Dear colleague,

A self-diffusion coefficient $D_{\rm PBC}$ computed in a periodic cubic box of side $L$ falls short of the infinite-fluid value $D_\infty$, the one to set beside your measurements, by a term that, to leading order in $1/L$, is proportional to $1/L$. I derive that term for you in six problems and apply it in a seventh to a model of supercritical carbon dioxide.

## Premises and conventions

The fluid is in equilibrium at temperature $T$. It has mass density $\rho$, shear viscosity $\eta$ and kinematic viscosity $\nu=\eta/\rho$, and $k_B$ is Boltzmann's constant. I expand its velocity field as

$$\mathbf u(\mathbf r,t)=\sum_{\mathbf k}\mathbf u_{\mathbf k}(t)\,e^{i\mathbf k\cdot\mathbf r},\qquad \mathbf k=\frac{2\pi}{L}\,\mathbf n,$$

where $\mathbf n$ runs over all triples of integers, $k=|\mathbf k|$ and $n=|\mathbf n|$. The infinite fluid is obtained by replacing $L^{-3}\sum_{\mathbf k}$ with $\int d^3k/(2\pi)^3$. I ask you to grant four premises.

1. The fluid obeys linearised hydrodynamics with thermal noise. Its viscosity is independent of wave number, frequency and box size, and every mode with $\mathbf k\ne0$ is damped.
2. The total momentum in the box is zero. To linear order this means $\mathbf u_{\mathbf 0}=0$.
3. A tagged particle, the tracer, at position $\mathbf X$ moves with the velocity $\mathbf V=\int g(\mathbf r)\,\mathbf u(\mathbf X+\mathbf r,t)\,d^3r+\mathbf w(t)$. The weight $g$ is non-negative, isotropic and normalised to one, and it vanishes beyond a radius $R$, with $2R<L$. The white noise $\mathbf w$ represents the non-hydrodynamic part of the motion. It is independent of $\mathbf u$ and has $\langle w_a(t)w_b(0)\rangle=2D_0\,\delta_{ab}\,\delta(t)$, where $D_0\ge0$ does not depend on $L$.
4. In correlations of the fluid velocity at the tracer, $\mathbf X$ is held fixed. Problem 6 replaces this premise.

The tracer's path is followed through the box faces without being folded back. Its diffusion coefficient is given by the Green–Kubo relation

$$D=\lim_{t\to\infty}\frac{\langle|\mathbf X(t)-\mathbf X(0)|^2\rangle}{6t}=\frac13\int_0^\infty\langle\mathbf V(t)\cdot\mathbf V(0)\rangle\,dt. \tag{1}$$

Half of the delta function lies inside this integral, so the noise $\mathbf w$ contributes $D_0$.

## Problem 1. The thermal modes of the box

*Find the time integral of the equilibrium correlation function of a mode $\mathbf u_{\mathbf k}$ with $\mathbf k\neq0$. Allow the fluid to be compressible.*

**Solution.** The kinetic energy is $\tfrac12\rho L^3\sum_{\mathbf k}|\mathbf u_{\mathbf k}|^2$. The field is real, so $\mathbf u_{-\mathbf k}=\mathbf u_{\mathbf k}^*$, and the pair $\pm\mathbf k$ carries the energy $\rho L^3|\mathbf u_{\mathbf k}|^2$. Equipartition gives $k_BT/2$ to the real part and to the imaginary part of each Cartesian component. Each component therefore has the mean square modulus $k_BT/\rho L^3$. Modes with different wave vectors are uncorrelated by translation invariance.

Split $\mathbf u_{\mathbf k}$ into two components $u^\perp_{\mathbf k}$ perpendicular to $\mathbf k$ and one component $u^\parallel_{\mathbf k}$ along it. The linearised equations do not couple them. A perpendicular component, or shear mode, feels no pressure gradient and obeys the Langevin equation

$$\dot u^\perp_{\mathbf k}=-\nu k^2u^\perp_{\mathbf k}+\zeta_{\mathbf k}(t),$$

whose noise $\zeta_{\mathbf k}$ is uncorrelated with earlier velocities. Multiply by the conjugate initial value and average. For $t\ge0$ you get

$$\langle u^\perp_{\mathbf k}(t)\,u^{\perp*}_{\mathbf k}(0)\rangle=\frac{k_BT}{\rho L^3}\,e^{-\nu k^2t}, \tag{2}$$

with the time integral $k_BT/\eta L^3k^2$.

The parallel component is tied to the density mode $\rho_{\mathbf k}$ by the continuity equation $\dot\rho_{\mathbf k}=-i\rho k\,u^\parallel_{\mathbf k}$. Hence

$$\int_0^\infty\langle u^\parallel_{\mathbf k}(t)\,u^{\parallel*}_{\mathbf k}(0)\rangle\,dt=\frac{i}{\rho k}\Big[\langle\rho_{\mathbf k}(t)\,u^{\parallel*}_{\mathbf k}(0)\rangle\Big]_0^\infty=0.$$

The upper limit vanishes because the mode is damped. The lower limit vanishes because density is even and velocity odd under time reversal, so their equal-time correlation is zero in equilibrium. Sound thus adds nothing to the integral, whatever the compressibility. With the transverse projector $\mathsf P_{\mathbf k}=\mathsf 1-\mathbf k\mathbf k/k^2$, the result is

$$\int_0^\infty\langle\mathbf u_{\mathbf k}(t)\,\mathbf u^*_{\mathbf k}(0)\rangle\,dt=\frac{k_BT}{\eta L^3}\,\frac{\mathsf P_{\mathbf k}}{k^2}. \tag{3}$$

## Problem 2. From the modes to the Oseen tensor

*Write $D_{\rm PBC}$ as a sum over modes. Show that the same sum gives the response to a steady force, and reduce it to the average of a scalar function.*

**Solution.** Define the form factor $f(k)=\int g(\mathbf r)\,e^{i\mathbf k\cdot\mathbf r}d^3r$. By premise 3 it is real, $f(0)=1$ and $|f|\le1$. The fluid's part of the tracer velocity is $\sum_{\mathbf k}f(k)\,\mathbf u_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf X}$. Insert it in (1), hold $\mathbf X$ fixed, and use (3) with ${\rm tr}\,\mathsf P_{\mathbf k}=2$:

$$D_{\rm PBC}=D_0+\frac{2k_BT}{3\eta L^3}\sum_{\mathbf k\ne0}\frac{f(k)^2}{k^2}. \tag{4}$$

The term $\mathbf k=0$ is absent by premise 2.

Now apply a steady force $\mathbf F$ to the fluid, spread around $\mathbf X$ with the weight $g$ and repeated in every periodic image. By itself it would raise the total momentum without limit. To keep that momentum zero, add the uniform force density $-\mathbf F/L^3$, which cancels the $\mathbf k=0$ component and leaves the others unchanged. The steady Stokes equations are

$$\eta\nabla^2\mathbf u-\nabla p+\mathbf F\Big[\sum_{\mathbf n}g(\mathbf r-\mathbf X-\mathbf nL)-\frac1{L^3}\Big]=0,\qquad\nabla\cdot\mathbf u=0.$$

Applying $\mathsf P_{\mathbf k}$ to their Fourier transform removes the pressure $p$ and leaves $\mathbf u_{\mathbf k}=f(k)\,e^{-i\mathbf k\cdot\mathbf X}\,\mathsf P_{\mathbf k}\mathbf F/\eta L^3k^2$. The tracer then drifts with the mean velocity $\mathsf M\mathbf F$, where

$$\mathsf M=\frac1{\eta L^3}\sum_{\mathbf k\ne0}\frac{f(k)^2\,\mathsf P_{\mathbf k}}{k^2}=\langle\mathsf O_L(\mathbf s)\rangle_g,\qquad \mathsf O_L(\mathbf r)=\frac1{\eta L^3}\sum_{\mathbf k\ne0}\frac{\mathsf P_{\mathbf k}}{k^2}\,e^{i\mathbf k\cdot\mathbf r}.$$

Here $\langle\cdots\rangle_g$ is the average over the separation $\mathbf s=\mathbf r-\mathbf r'$ of two points drawn independently from $g$, so that $\langle e^{i\mathbf k\cdot\mathbf s}\rangle_g=f(k)^2$. In the infinite fluid $\mathsf O_L$ becomes the Oseen tensor $(\mathsf 1+\mathbf r\mathbf r/r^2)/8\pi\eta r$. In the box it is the Oseen tensor summed over the cubic lattice of images, with the divergent $\mathbf k=0$ term removed by the counterforce.

The reflections of the cube make the off-diagonal elements of $\mathsf M$ vanish, and permutations of the axes make the diagonal ones equal. So $\mathsf M=\mu\mathsf 1$ with $\mu=\tfrac13{\rm tr}\,\mathsf M$. Comparison with (4) gives the Einstein relation $D_{\rm PBC}-D_0=k_BT\mu$.

The trace defines a scalar function, $\tfrac13{\rm tr}\,\mathsf O_L=G/6\pi\eta$, with

$$G(\mathbf r)=\frac{4\pi}{L^3}\sum_{\mathbf k\ne0}\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2}. \tag{5}$$

In the infinite fluid $G$ becomes $1/r$. For a weight with finite $\langle1/s\rangle_g$, therefore,

$$D_{\rm PBC}=D_0+\frac{k_BT}{6\pi\eta}\langle G(\mathbf s)\rangle_g,\qquad D_\infty=D_0+\frac{k_BT}{6\pi\eta}\Big\langle\frac1s\Big\rangle_g. \tag{6}$$

The whole effect of the box is contained in the difference $G-1/r$.

## Problem 3. The lattice constant

*Show that $G(\mathbf r)-1/r$ tends to $-\xi/L$ as $r\to0$, with a pure number $\xi$, and compute $\xi$.*

**Solution.** In (5) write $1/k^2=\int_0^\infty e^{-k^2\sigma}d\sigma$, and split this integral at $\sigma=1/4\kappa^2$, with an arbitrary $\kappa>0$. The upper part gives $e^{-k^2/4\kappa^2}/k^2$. For the lower part use Poisson's summation formula,

$$\frac1{L^3}\sum_{\mathbf k}e^{-k^2\sigma+i\mathbf k\cdot\mathbf r}=\frac1{(4\pi\sigma)^{3/2}}\sum_{\mathbf n}e^{-|\mathbf r+\mathbf nL|^2/4\sigma}. \tag{7}$$

Its left side includes $\mathbf k=0$, so you must subtract $1/L^3$. That subtraction contributes $-\pi/\kappa^2L^3$ to $G$. For an image at distance $d$, the substitution $y=d/2\sqrt\sigma$ gives

$$4\pi\int_0^{1/4\kappa^2}\frac{e^{-d^2/4\sigma}}{(4\pi\sigma)^{3/2}}\,d\sigma=\frac{2}{\sqrt\pi\,d}\int_{\kappa d}^\infty e^{-y^2}dy=\frac{{\rm erfc}(\kappa d)}{d}.$$

Together the pieces form the Ewald representation

$$G(\mathbf r)=\sum_{\mathbf n}\frac{{\rm erfc}(\kappa|\mathbf r+\mathbf nL|)}{|\mathbf r+\mathbf nL|}+\frac{4\pi}{L^3}\sum_{\mathbf k\ne0}\frac{e^{-k^2/4\kappa^2}}{k^2}\,e^{i\mathbf k\cdot\mathbf r}-\frac{\pi}{\kappa^2L^3}.$$

The singularity at the origin sits in the term $\mathbf n=0$, and $[{\rm erfc}(\kappa r)-1]/r\to-2\kappa/\sqrt\pi$ as $r\to0$. Set $b=\kappa L$. Every term of the limit is then proportional to $1/L$, and

$$\xi=\frac{2b}{\sqrt\pi}+\frac{\pi}{b^2}-\sum_{\mathbf n\ne0}\left[\frac{{\rm erfc}(bn)}{n}+\frac{e^{-\pi^2n^2/b^2}}{\pi n^2}\right]. \tag{8}$$

The value does not depend on $b$, because the splitting point was arbitrary. Choose $b=\sqrt\pi$. The first two terms then add up to 3, and the bracket is smaller than $2e^{-\pi n^2}/\pi n^2$, since ${\rm erfc}\,z<e^{-z^2}/z\sqrt\pi$ for $z>0$. Collecting lattice vectors of equal length gives the following table.

| $n^2$ | Number of vectors | Contribution to the sum | 3 minus the sum so far |
|---|---|---|---|
| 1 | 6 | 0.156 | 2.844334 |
| 2 | 12 | 0.00690 | 2.837435 |
| 3 | 8 | 1.34 × 10⁻⁴ | 2.837301 |
| 4 | 6 | 3.27 × 10⁻⁶ | 2.837298 |
| 5 | 24 | 4.54 × 10⁻⁷ | 2.837297 |
| 6 | 24 | 1.64 × 10⁻⁸ | 2.837297 |

The constant of the simple cubic lattice is $\xi$ = 2.837297.

## Problem 4. The correction and the size of the tracer

*Find $D_\infty-D_{\rm PBC}$ for any weight $g$ allowed by premise 3. Then take for $g$ a thin spherical shell of radius $R$.*

**Solution.** Applying the Laplacian to (5) gives

$$\nabla^2G=-4\pi\sum_{\mathbf n}\delta(\mathbf r-\mathbf nL)+\frac{4\pi}{L^3}.$$

Inside the ball $r<L$ there is a single point source, at the origin, and $1/r$ accounts for it. The constant comes from the counterforce, and $2\pi r^2/3L^3$ accounts for it, because $\nabla^2r^2=6$. In this ball, therefore,

$$G(\mathbf r)=\frac1r-\frac{\xi}{L}+\frac{2\pi r^2}{3L^3}+H(\mathbf r),$$

where $H$ is harmonic and, by Problem 3, $H(0)=0$.

The separation $\mathbf s$ is distributed isotropically and obeys $s\le2R<L$. By the mean-value theorem, the average of $H$ over any sphere of such a radius about the origin equals $H(0)$, so $\langle H\rangle_g=0$. The two points are independent and have zero mean, so $\langle s^2\rangle_g=2R_g^2$, where $R_g^2=\int g(\mathbf r)\,r^2d^3r$ is the mean square radius of the weight. Subtract the two equations (6). Both $D_0$ and $\langle1/s\rangle_g$ cancel, and you are left with

$$D_\infty-D_{\rm PBC}=\Delta(L),\qquad\Delta(L)\equiv\frac{\xi\,k_BT}{6\pi\eta L}-\frac{2k_BT\,R_g^2}{9\eta L^3}. \tag{9}$$

Under premises 1 to 4 there are no further terms. To leading order in $1/L$ this is the Yeh–Hummer formula,

$$\boxed{D_\infty=D_{\rm PBC}+\frac{\xi\,k_BT}{6\pi\eta L}} \tag{10}$$

Its correction contains no property of the tracer. The tracer's size first enters in the second term of (9), which I call the size term and which is of order $R^2/L^3$. The ratio of the size term to the leading term is $4\pi R_g^2/3\xi L^2$. Since $R_g\le R<L/2$, this ratio is below $\pi/3\xi$, which is less than one. Hence $\Delta>0$: the box slows diffusion.

For the shell, $R_g=R$. Two points on it that subtend an angle $\vartheta$ at the centre are separated by $s=2R\sin(\vartheta/2)$, so

$$\Big\langle\frac1s\Big\rangle_g=\int_0^\pi\frac{\tfrac12\sin\vartheta}{2R\sin(\vartheta/2)}\,d\vartheta=\frac1R.$$

Equations (6) and (9) then give

$$D_{\rm PBC}=D_0+\frac{k_BT}{6\pi\eta R}\left[1-\xi\,\frac RL+\frac{4\pi}{3}\Big(\frac RL\Big)^3\right]. \tag{11}$$

As $L\to\infty$, the hydrodynamic part takes the Stokes–Einstein form $k_BT/6\pi\eta R$.

## Problem 5. The correction resolved in time

*Compare the shear part of the tracer's velocity correlation in the box with that in the infinite fluid, in the point limit $f=1$. Find how fast its time integral converges in the box.*

**Solution.** Let $C(t)$ be the shear part of $\tfrac13\langle\mathbf V(t)\cdot\mathbf V(0)\rangle$ for $t>0$. There are two shear modes for each wave vector, so (2) gives

$$C_L(t)=\frac{2k_BT}{3\rho L^3}\sum_{\mathbf k\ne0}f(k)^2\,e^{-\nu k^2t}.$$

In the infinite fluid with $f=1$, the sum becomes a Gaussian integral and yields the long-time tail

$$C_\infty(t)=\frac{2k_BT}{3\rho\,(4\pi\nu t)^{3/2}}.$$

In the box the sum factorises over the three axes. Define $x=4\pi\nu t/L^2$ and $\theta(x)=\sum_{j=-\infty}^{\infty}e^{-\pi j^2x}$. Then

$$C_\infty-C_L=\frac{2k_BT}{3\rho L^3}\left[1+x^{-3/2}-\theta(x)^3\right]. \tag{12}$$

At $\mathbf r=0$, equation (7) reads $\theta(x)^3=x^{-3/2}\,\theta(1/x)^3$. The bracket in (12) therefore tends to 1 as $x\to0$: at early times the box lacks the contribution of the mode $\mathbf k=0$. At large $x$ the bracket approaches $x^{-3/2}$, so the box lacks the whole tail. The reason is that its slowest shear modes, those with $n=1$, decay exponentially with the time constant

$$\tau_L=\frac{L^2}{4\pi^2\nu}. \tag{13}$$

You can now read off the origin of the power $1/L$. A deficit of order $k_BT/\rho L^3$ lasts for a time of order $L^2/\nu$, and the product is of order $k_BT/\eta L$. With the factors kept, the time integral of (12) is $k_BT/6\pi\eta L$ times the integral of the bracket over $x$. Comparison with (10) gives a second expression for the constant,

$$\xi=\int_0^\infty\left[1+x^{-3/2}-\theta(x)^3\right]dx,$$

and numerical quadrature returns 2.837297, in agreement with Problem 3.

If you stop the Green–Kubo integral in the box at a time $t$, the shear part you leave out is

$$\int_t^\infty C_L(t')\,dt'\le\frac{k_BT}{6\pi\eta L}\sum_{\mathbf n\ne0}\frac{e^{-n^2t/\tau_L}}{\pi n^2}.$$

This is an equality for $f=1$ and a bound for every other weight, because $f^2\le1$. At $t=5\tau_L$ the right side is 0.46 % of the correction in (10).

## Problem 6. Letting the tracer move

*Keep premises 1 to 3 and take the fluid to be incompressible. Replace premise 4 by a mode-coupling factorisation: treat the tracer's displacement as independent of the mode amplitudes and as Gaussian, with variance $2D_\infty t$ per axis, in the box and in the infinite fluid alike. What becomes of (9)?*

**Solution.** The contribution of the mode $\mathbf k$ to the velocity correlation now carries the extra factor

$$\big\langle e^{i\mathbf k\cdot[\mathbf X(t)-\mathbf X(0)]}\big\rangle=e^{-D_\infty k^2t}.$$

Cross terms with $\mathbf w$ vanish under the factorisation, because the mode amplitudes have zero mean. The decay rate $\nu k^2$ of (2) is thus replaced by $(\nu+D_\infty)k^2$, and $\eta$ in (4) and (6) is replaced by $\eta+\rho D_\infty$. The lattice sums of Problems 3 and 4 do not involve the viscosity and are unchanged. With $\Delta$ still defined by the expression in (9),

$$D_\infty-D_{\rm PBC}=\frac{\nu}{\nu+D_\infty}\,\Delta(L). \tag{14}$$

This is a quadratic equation for $D_\infty$. The product of its roots, $-\nu(D_{\rm PBC}+\Delta)$, is negative, so it has one positive root:

$$D_\infty=\tfrac12\left[D_{\rm PBC}-\nu+\sqrt{(D_{\rm PBC}+\nu)^2+4\nu\Delta}\right]. \tag{15}$$

The powers of $L$ and the constant $\xi$ are the same as before, and the amplitude is reduced by the factor $\nu/(\nu+D_\infty)$. Equation (9) is recovered for $D_\infty/\nu\to0$, when momentum diffuses much faster than the tracer.

## Problem 7. A model of supercritical carbon dioxide

*Take molecules of mass $m$ = 44 amu at $T$ = 320 K. Represent the supercritical fluid by an assumed density $\rho$ = 900 kg/m³ and an assumed viscosity $\eta$ = 9 × 10⁻⁵ Pa s, and the tagged molecule by a shell of assumed radius $R$ = 0.2 nm. The results belong to this model and are not data on real carbon dioxide. As a made-up reading, let a box of $N$ = 250 molecules give $D_{\rm PBC}$ = 12.5 nm²/ns, where 1 nm²/ns is $10^{-9}$ m²/s.*

*(a) Find $D_\infty$ under premises 1 to 4.*

*(b) Predict the readings for 2000 and 16000 molecules. How many molecules bring the leading correction down to 1 % of $D_\infty$?*

*(c) Repeat (a) with the moving tracer of Problem 6.*

*(d) Find an estimate of $D_\infty$ from two boxes that needs no value of the viscosity.*

**Solution.** (a) The box side is $L=(Nm/\rho)^{1/3}$ = 2.73 nm, and the prefactor is $k_BT/6\pi\eta$ = 2.60 nm³/ns. The leading term of (9) is then 2.71 nm²/ns. The size term is 0.022 nm²/ns, or 0.79 % of the leading term. Adding the first to the reading and subtracting the second gives $D_\infty$ = 15.19 nm²/ns. The reading lies 17.7 % below this value.

The Stokes–Einstein term in (11) is 13.02 nm²/ns. This leaves $D_0$ = 2.17 nm²/ns, which is positive, as premise 3 requires. The condition $2R<L$ is met as well.

(b) At fixed density $L$ grows as $N^{1/3}$, so eight times as many molecules halve the leading term and divide the size term by eight. The kinematic viscosity is $\nu$ = 100 nm²/ns. Equations (9) and (13) give the table below, whose first row reproduces the reading.

| $N$ | $L$ (nm) | Leading term (nm²/ns) | Size term (nm²/ns) | $D_{\rm PBC}$ (nm²/ns) | $\Delta/D_\infty$ (%) | $\tau_L$ (ps) |
|---|---|---|---|---|---|---|
| 250 | 2.73 | 2.71 | 0.022 | 12.50 | 17.7 | 1.88 |
| 2000 | 5.46 | 1.35 | 0.0027 | 13.84 | 8.90 | 7.54 |
| 16000 | 10.9 | 0.677 | 3.4 × 10⁻⁴ | 14.51 | 4.46 | 30.2 |

The last column shows that each doubling of $L$ makes the slowest shear modes last four times as long. The upper limit $5\tau_L$ of Problem 5 grows with it, from 9.42 ps in the smallest box to 151 ps in the largest.

The leading term equals a fraction $\epsilon$ of $D_\infty$ when

$$L=\frac{\xi\,k_BT}{6\pi\eta\,\epsilon D_\infty}.$$

For $\epsilon$ = 1 % this is $L$ = 48.7 nm, a box of 1.4 × 10⁶ molecules.

(c) Inserting the same reading and the same $\Delta$ in (15) gives $D_\infty$ = 14.84 nm²/ns, with $D_\infty/\nu$ = 0.148. The correction is now 2.34 nm²/ns instead of 2.69 nm²/ns. In this model the choice between premise 4 and the factorisation of Problem 6 thus changes $D_\infty$ by 2.3 % of the value found in (a).

The plot below shows $D_{\rm PBC}$ against $1/L$ from (9) and from (14), at the model's fixed $T$, $\rho$, $\eta$ and $R$, with the three boxes of part (b) marked. Both curves pass through the made-up reading of 12.5 nm²/ns at $L$ = 2.73 nm, and both are almost straight because the size term is small. The moving tracer's slope is smaller in magnitude by the factor $\nu/(\nu+D_\infty)$ = 0.87, so its curve reaches $1/L=0$ at 14.84 nm²/ns instead of 15.19 nm²/ns.

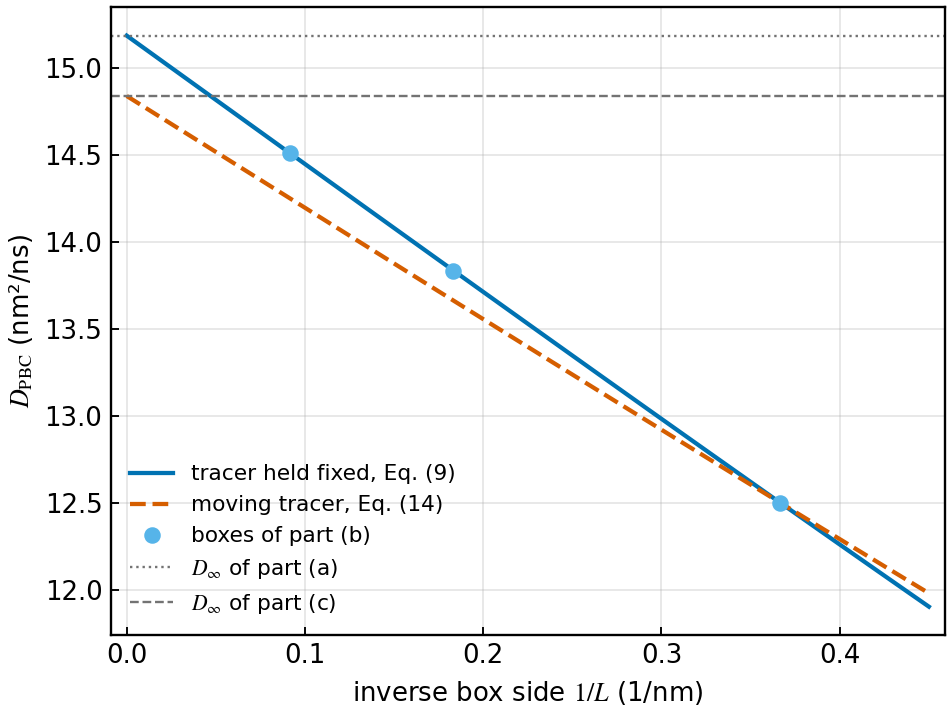

(d) Both (9) and (14) have the form

$$D_{\rm PBC}(L)=D_\infty-\frac{A}{L}+\frac{B}{L^3},$$

with $A$ and $B$ independent of $L$. Take two boxes of sides $L$ and $2L$ at the same temperature and density. The coefficient $A$ cancels from the combination

$$2D_{\rm PBC}(2L)-D_{\rm PBC}(L)=D_\infty-\frac{3B}{4L^3}.$$

The left side is the estimate you want. It needs neither the viscosity nor a choice between (9) and (14). For the boxes of 250 and 2000 molecules, the entries of the table give 15.17 nm²/ns. This lies below the $D_\infty$ of part (a) by three quarters of the smaller box's size term, which is 0.11 % of $D_\infty$, whereas the uncorrected box of 16000 molecules lies 4.46 % below it.